Dear colleague,

The maximum of your Ge 3d line and its centroid answer different questions, and the depth-averaging correction belongs to the centroid. Below I work this through for Al on p-Ge doped to 10¹⁹ cm⁻³, with emission at 60 degrees from the normal.

**Model and conventions**

Depth $z$ runs into the Ge from the Al/Ge interface. The contact is in equilibrium, and the acceptors, of density $N$, are uniform and fully ionised. Free carriers are absent for $0<z<W$, and the bands are flat beyond $W$. Let $\psi(z)\ge 0$ be the downward band bending, as an energy, and $\psi_0=\psi(0)$. Poisson's equation $\psi''=q^2N/\varepsilon$ with $\psi(W)=\psi'(W)=0$ gives

$$\psi(z)=\psi_0\left(1-\frac zW\right)^2,\qquad W=\sqrt{\frac{2\varepsilon\psi_0}{q^2N}} .$$

Let $x$ be the binding energy relative to the Fermi level, minus its flat-band value. Emission from depth $z$ is then centred at $x=\psi(z)$.

Electrons travel in straight lines at angle $\theta$ to the normal inside the solid, with attenuation length $\lambda$ in Ge. The signal from depth $z$ is weighted by $e^{-z/L}$, where $L=\lambda\cos\theta$. A uniform Al film multiplies every depth's signal by the same factor, which cancels on normalisation. I write

$$\langle f\rangle=\frac1L\int_0^\infty f(z)\,e^{-z/L}\,dz .$$

I treat one spin-orbit component of Ge 3d, with a Gaussian profile $g$ of assumed standard deviation $s=$ 0.1 eV, instrument included. I also assume $\psi_0=$ 0.3 eV and $\lambda=$ 2 nm. The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute). These inputs give $W=$ 7.33 nm, $L=$ 1 nm and $a=L/W=$ 0.136. Since $\psi_0$ is known in this model, its computed spectrum can test an analysis that is not told the answer.

**An attempt that is wrong**

*The following reasoning contains an error and ends in a wrong band bending.*

1. The depth-averaged bending is $\langle\psi\rangle=\psi_0\left[1-2a+2a^2(1-e^{-1/a})\right]$.
2. The centroid of the line lies at $x=\langle\psi\rangle$.
3. The line peaks at its centroid, so $x_{\max}=\langle\psi\rangle$.
4. The model spectrum peaks at $x_{\max}=$ 0.239 eV. Solving for $\psi_0$, with $W$ tied to $\psi_0$ by the doping, gives $\psi_0=$ 0.312 eV.

**The symptom**

Convolve the same spectrum with a further Gaussian of standard deviation 0.2 eV and repeat the four steps. The maximum moves to 0.232 eV, and the inferred bending drops to 0.303 eV. Blurring a recorded spectrum cannot change the band bending in the sample, so the analysis is at fault.

**The faulty line**

Step 3 is the error. The spectrum is a superposition of lines from all depths,

$$S(x)=\langle g(x-\psi)\rangle .$$

The distribution of $\psi$ in this superposition is skewed: its third central moment, divided by $\psi_0^3$, is −0.00964. The negative sign means a heavier tail towards low binding energy, which comes from the deeper Ge. Convolution with a symmetric $g$ leaves this third central moment unchanged, so the line stays asymmetric.

For the Gaussian, $g'(x)=-(x/s^2)\,g(x)$. Setting $S'(x_{\max})=0$ therefore gives

$$x_{\max}=\frac{\langle\psi\,g(x_{\max}-\psi)\rangle}{\langle g(x_{\max}-\psi)\rangle} .$$

The maximum is a weighted mean of $\psi$ that favours depths whose emission lies near the maximum itself. The centroid carries no such extra weight. As $s$ grows without bound, $g$ becomes flat over the finite range of $\psi$, and $x_{\max}$ tends to $\langle\psi\rangle$. This is why blurring changed the answer.

Step 3 equates $x_{\max}$ with $\langle\psi\rangle$, and the figure tests this by plotting $x_{\max}$ against the total Gaussian standard deviation $s$, with $\psi_0=$ 0.3 eV, $\lambda=$ 2 nm, the doping and the emission angle held fixed. The maximum falls towards $\langle\psi\rangle$ as $s$ grows, but stays above it over the plotted range. The vertical lines mark the original line, $s=$ 0.1 eV, and the blurred one, $s=$ 0.224 eV.

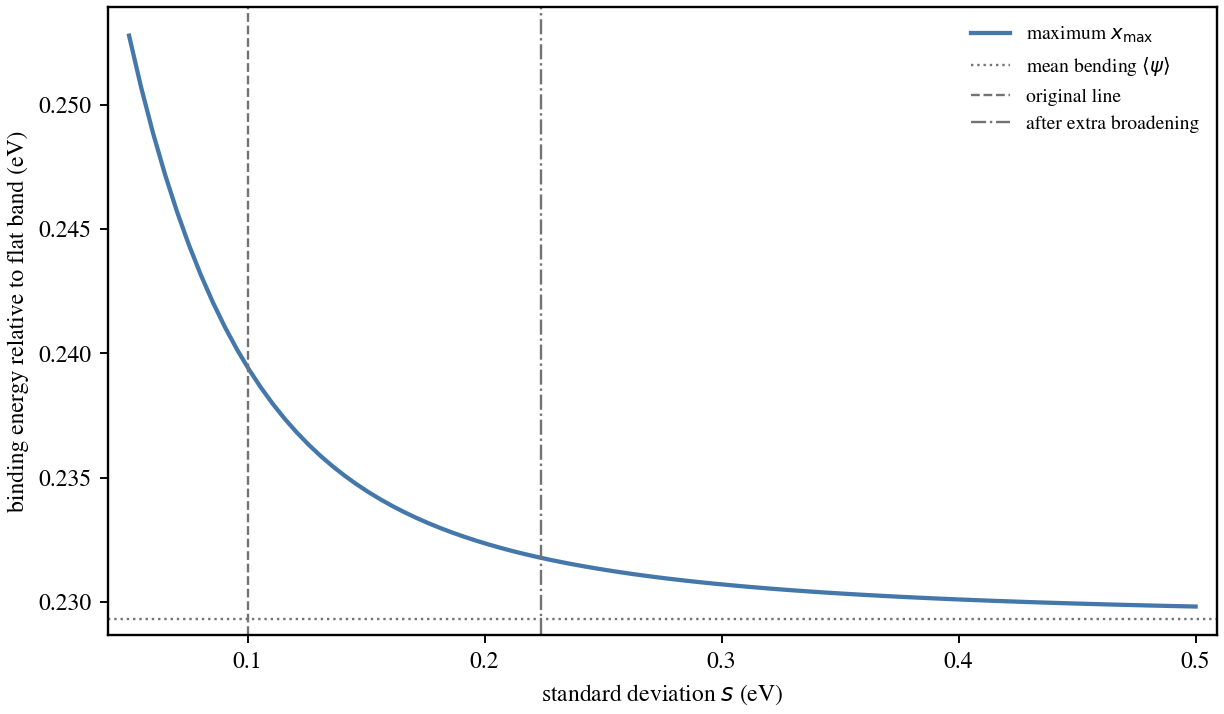

**The mended derivation**

Take the first moment of the whole line. Because $g$ is normalised and has zero mean,

$$x_c=\int_{-\infty}^{\infty}x\,S(x)\,dx=\langle\psi\rangle ,$$

whatever the value of $s$. With $u=z/W$, and with no contribution from the flat bands beyond $W$,

$$\frac{x_c}{\psi_0}=\frac1a\int_0^1(1-u)^2e^{-u/a}\,du .$$

A first integration by parts gives

$$\frac{x_c}{\psi_0}=1-2\int_0^1(1-u)\,e^{-u/a}\,du .$$

A second gives

$$\int_0^1(1-u)\,e^{-u/a}\,du=a-a^2\left(1-e^{-1/a}\right).$$

Hence

$$\boxed{x_c=\psi_0\left[1-2a+2a^2\left(1-e^{-1/a}\right)\right]}$$

Steps 1 and 2 of the attempt were sound.

To recover $\psi_0$ from a measured centroid, remember that $a$ itself depends on $\psi_0$. Define $E_L=q^2NL^2/(2\varepsilon)$, which equals $a^2\psi_0$ and does not depend on $\psi_0$. Then

$$x_c=\psi_0-2\sqrt{E_L\psi_0}+2E_L\left(1-e^{-\sqrt{\psi_0/E_L}}\right).$$

Its derivative is

$$\frac{dx_c}{d\psi_0}=1-\frac{1-e^{-t}}{t},\qquad t=\sqrt{\psi_0/E_L} .$$

This is positive because $1-e^{-t}<t$ for $t>0$. Each positive centroid shift therefore belongs to one value of $\psi_0$, and a reading that is too high gives a bending that is too high.

**The size of the error**

| Reading inserted as the centroid | Position (eV) | Inferred $\psi_0$ (eV) |
|---|---:|---:|
| Maximum, original line | 0.239 | 0.312 |
| Maximum, after extra broadening | 0.232 | 0.303 |
| True centroid | 0.229 | 0.300 |

Two errors must be kept apart:

- **No depth correction.** Taking the centroid itself as the surface bending underestimates $\psi_0$ by 70.7 meV.
- **Correction applied to the maximum.** The maximum lies 10.1 meV above the centroid. Inserting it in the centroid formula overestimates $\psi_0$ by 11.7 meV, or 3.91 percent.

These figures belong to the model with the assumed $\psi_0$, $\lambda$ and $s$. For your spectrum, subtract the background, isolate the bulk-Ge component and integrate its first moment over the full line, tail included. Measure the shift from the centroid of the same component under flat-band conditions, then solve the relation between $x_c$ and $\psi_0$. If you have the maximum alone, fit it with the stationarity condition for $x_{\max}$, taking $s$ as the standard deviation of the same component measured under flat-band conditions, where $\psi=0$ and $S=g$.